## Changing the base of a bipolar transistor: response of a hybridised mixed discretisation

### Question

Electrons cross the p-type base of a silicon n-p-n transistor without recombining. The base is discretised with lowest-order Raviart-Thomas fluxes and edge multipliers. How do the collector current density $J_C$ and the multipliers respond when

1. the base is widened,
2. the doping is graded downwards towards the collector,
3. that grade is reversed,
4. the temperature is raised at fixed base-emitter voltage,
5. a mesh angle is made obtuse?

Each of changes 1, 2 and 4 starts from the reference base; change 3 starts from the base of change 2.

**Reference model.** The base fills $0<x<W$, with emitter side $x=0$, collector side $x=W$ and insulating sides parallel to $x$. Assumed parameters are $W$ = 200 nm, uniform acceptor density $N_0$ = 10¹⁷ cm$^{-3}$, electron diffusivity $D$ = 20 cm$^2$/s and intrinsic density $n_i$ = 10¹⁰ cm$^{-3}$. The temperature is $T$ = 300 K and the base-emitter voltage is $V$ = 0.6 V.

Premises: Boltzmann statistics, the Einstein relation, constant $D$, hole density $p=N$, and a constant hole quasi-Fermi potential, taken as zero. With $V_T=k_BT/q$ and electron quasi-Fermi potential $\varphi_n$, the Slotboom variable $u=e^{-\varphi_n/V_T}$ gives

$$n=\frac{n_i^2}{N}u,\qquad \mathbf J=a\nabla u,\qquad a=\frac{qDn_i^2}{N},\qquad \nabla\cdot\mathbf J=0 .$$

The boundary values are $u_E=e^{V/V_T}$ at the emitter side and $u=0$ at the collector side. At the emitter side $n/N$ is 1.20 × 10⁻⁴ in the reference base and 0.0120 in the reversed base of change 3.

### The discrete equations

On a triangle $T$ the flux has the form $\mathbf J=\boldsymbol\alpha+\beta\mathbf x$. Its divergence $2\beta$ must vanish, so $\mathbf J$ is constant there. Let $\lambda_e$ be the multiplier for $u$ on edge $e$, $|e|$ its length and $\mathbf n_e$ the outward unit normal. For every test field $\boldsymbol\tau$ of the same form, the mixed equation is

$$\int_T a^{-1}\mathbf J\cdot\boldsymbol\tau+\int_T u_T\,\nabla\cdot\boldsymbol\tau-\sum_e\lambda_e\int_e\boldsymbol\tau\cdot\mathbf n_e=0 ,$$

where $u_T$ is the element value of $u$. Constant $\boldsymbol\tau$ removes $u_T$ and gives

$$\mathbf J=\frac{A}{|T|}\sum_e\lambda_e|e|\mathbf n_e,\qquad A=\frac{|T|}{\int_T a^{-1}} .$$

Here $A$ is the harmonic mean of $a$ over the element. The outward flux through $e$ is $\sum_f M_{ef}\lambda_f$ with $M_{ef}=(A/|T|)\,|e||f|\,\mathbf n_e\cdot\mathbf n_f$. If edges $e\ne f$ enclose the interior angle $\theta_{ef}$, then $\mathbf n_e\cdot\mathbf n_f=-\cos\theta_{ef}$ and $|T|=\tfrac12|e||f|\sin\theta_{ef}$. Hence

$$M_{ef}=-2A\cot\theta_{ef}\quad(e\neq f).$$

The three vectors $|e|\mathbf n_e$ sum to zero, so each row of $M$ sums to zero. Flux continuity adds the element matrices.

**Sign property.** The assembled quadratic form is $\sum_T(A/|T|)\,\bigl|\sum_e\lambda_e|e|\mathbf n_e\bigr|^2$. It vanishes only if the multipliers are equal within each triangle. On a connected mesh with some prescribed edges, the matrix for the unknown multipliers is therefore symmetric positive definite. If no angle is obtuse, its off-diagonal entries are non-positive, and it is an M-matrix: its inverse has no negative entry. Non-negative boundary values then give non-negative multipliers.

**Current through the base.** Divide the base into columns of rectangles and cut every rectangle by a diagonal in the same direction. In a rectangle of width $h$ and height $k$, the left edge $L$ and the diagonal $d$ belong to triangle I, and the right edge $R$ and $d$ to triangle II. The coupling between the two legs of each triangle is zero, and $\cot\theta_{Ld}=\cot\theta_{Rd}=k/h$. Try a flux along $x$ of magnitude $J_C$ towards the emitter:

$$kJ_C=2A_{\rm I}\frac kh(\lambda_L-\lambda_d)=2A_{\rm II}\frac kh(\lambda_d-\lambda_R).$$

Horizontal edges carry no flux if their multipliers equal $\lambda_d$. All conditions are then met, and positive definiteness makes this the unique solution. Since each triangle has area $hk/2$, adding the two drops gives $\lambda_L-\lambda_R=J_C\int a^{-1}dx$ over the column. Summing the columns,

$$J_C=\frac{qDn_i^2\,e^{V/V_T}}{\int_0^W N\,dx}.$$

This holds for any number of columns. The reference value is 1.92 A/cm$^2$.

### Prediction by reasoning

1. **Wider base.** Stretching the columns at fixed height lowers $k/h$, and with it the couplings that carry the current. $J_C$ falls as $1/W$.
2. **Downward grade.** Lower doping raises $a$, hence $A$. With $N(0)=N_0$ kept, $J_C$ rises.
3. **Reversed grade.** Reflection in the plane $x=W/2$ leaves $\int N\,dx$ unchanged, so $J_C$ stays the same. The diagonal multiplier does move: the larger drop of $u$ lies where the doping is higher.
4. **Higher temperature.** Take $n_i^2\propto T^3e^{-E_g/k_BT}$ with fixed gap $E_g$ and fixed $D$. Then $J_C\propto T^3e^{-(E_g-qV)/k_BT}$, which rises because $qV<E_g$.
5. **Obtuse angle.** The cotangent changes sign at a right angle. The coupling turns positive, and a multiplier can leave the range of its neighbours.

### Calculation

**Change 1.** Widening to 240 nm multiplies $J_C$ by $W/W'$ = 0.833, a fall of 16.7 %.

**Change 2.** Let $N=N_0r^{-x/W}$ with $r$ = 10. Then

$$\int_0^WN\,dx=N_0W\,\frac{1-1/r}{\ln r},$$

and $J_C$ is multiplied by $\ln r/(1-1/r)$ = 2.56.

**Change 3.** With $N=N_0r^{x/W-1}$ the integral is the same, so the factor relative to change 2 is 1. For a mesh of one column, the two drops give

$$\frac{\lambda_d}{u_E}=\frac{A_{\rm I}}{A_{\rm I}+A_{\rm II}}=\frac{\int_0^W xN\,dx}{W\int_0^W N\,dx}.$$

This is $1/\ln r-1/(r-1)$ = 0.323 for the downward grade and one minus that value, 0.677, for the reversed grade.

**Change 4.** The compiled gap of silicon is 1.12 eV at 300 K (Wing 2021). The logarithmic rate

$$\frac{d\ln J_C}{dT}=\frac3T+\frac{E_g-qV}{k_BT^2}$$

is 7.70 % per kelvin at the reference temperature. Integrated to $T'$ = 310 K, it gives

$$\frac{J_C(T')}{J_C(T)}=\left(\frac{T'}{T}\right)^3\exp\left[\frac{E_g-qV}{k_B}\left(\frac1T-\frac1{T'}\right)\right],$$

which equals 2.11.

**Change 5.** Take one base element with edge $s$ on an insulating surface. Let its other edges have multipliers $\lambda_1>0$ and $\lambda_2=0$, and let them meet $s$ at angles $\theta_1$ and $\theta_2$. Zero flux through $s$ requires

$$\lambda_s=\lambda_1\frac{\cot\theta_1}{\cot\theta_1+\cot\theta_2}.$$

The denominator equals $\sin(\theta_1+\theta_2)/(\sin\theta_1\sin\theta_2)$ and is positive in any triangle. With $\theta_2$ = 45°, changing $\theta_1$ from 80° to 100° moves $\lambda_s/\lambda_1$ from 0.150 to −0.214. The second value implies a negative electron density $n=(n_i^2/N)\lambda_s$ on that edge.

The plot below shows $\lambda_s/\lambda_1$ against $\theta_1$, with $\theta_2$ fixed at 45° and $\lambda_2=0$. The ratio falls steadily as the angle opens and crosses zero exactly at the right angle, beyond which $\lambda_s$ lies below both of its neighbours.

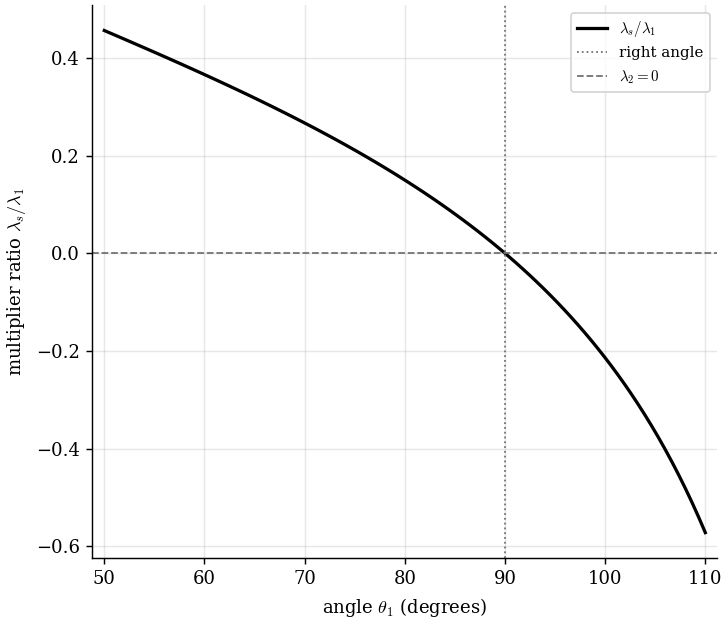

| Change | Predicted response | Calculated result |
|---|---|---|
| Wider base | $J_C$ falls | factor 0.833 |
| Downward grade | $J_C$ rises | factor 2.56 |
| Reversed grade, relative to downward grade | $J_C$ unchanged | factor 1 |
| Higher temperature | $J_C$ rises | factor 2.11 |
| Obtuse mesh angle | multiplier turns negative | $\lambda_s/\lambda_1$ = −0.214 |

The first four changes keep every angle of the column mesh at or below a right angle, so they alter the size of the couplings and preserve the M-matrix. The fifth reverses the sign of a coupling. Two distinct edges share at most one triangle, so no neighbouring element can compensate that sign.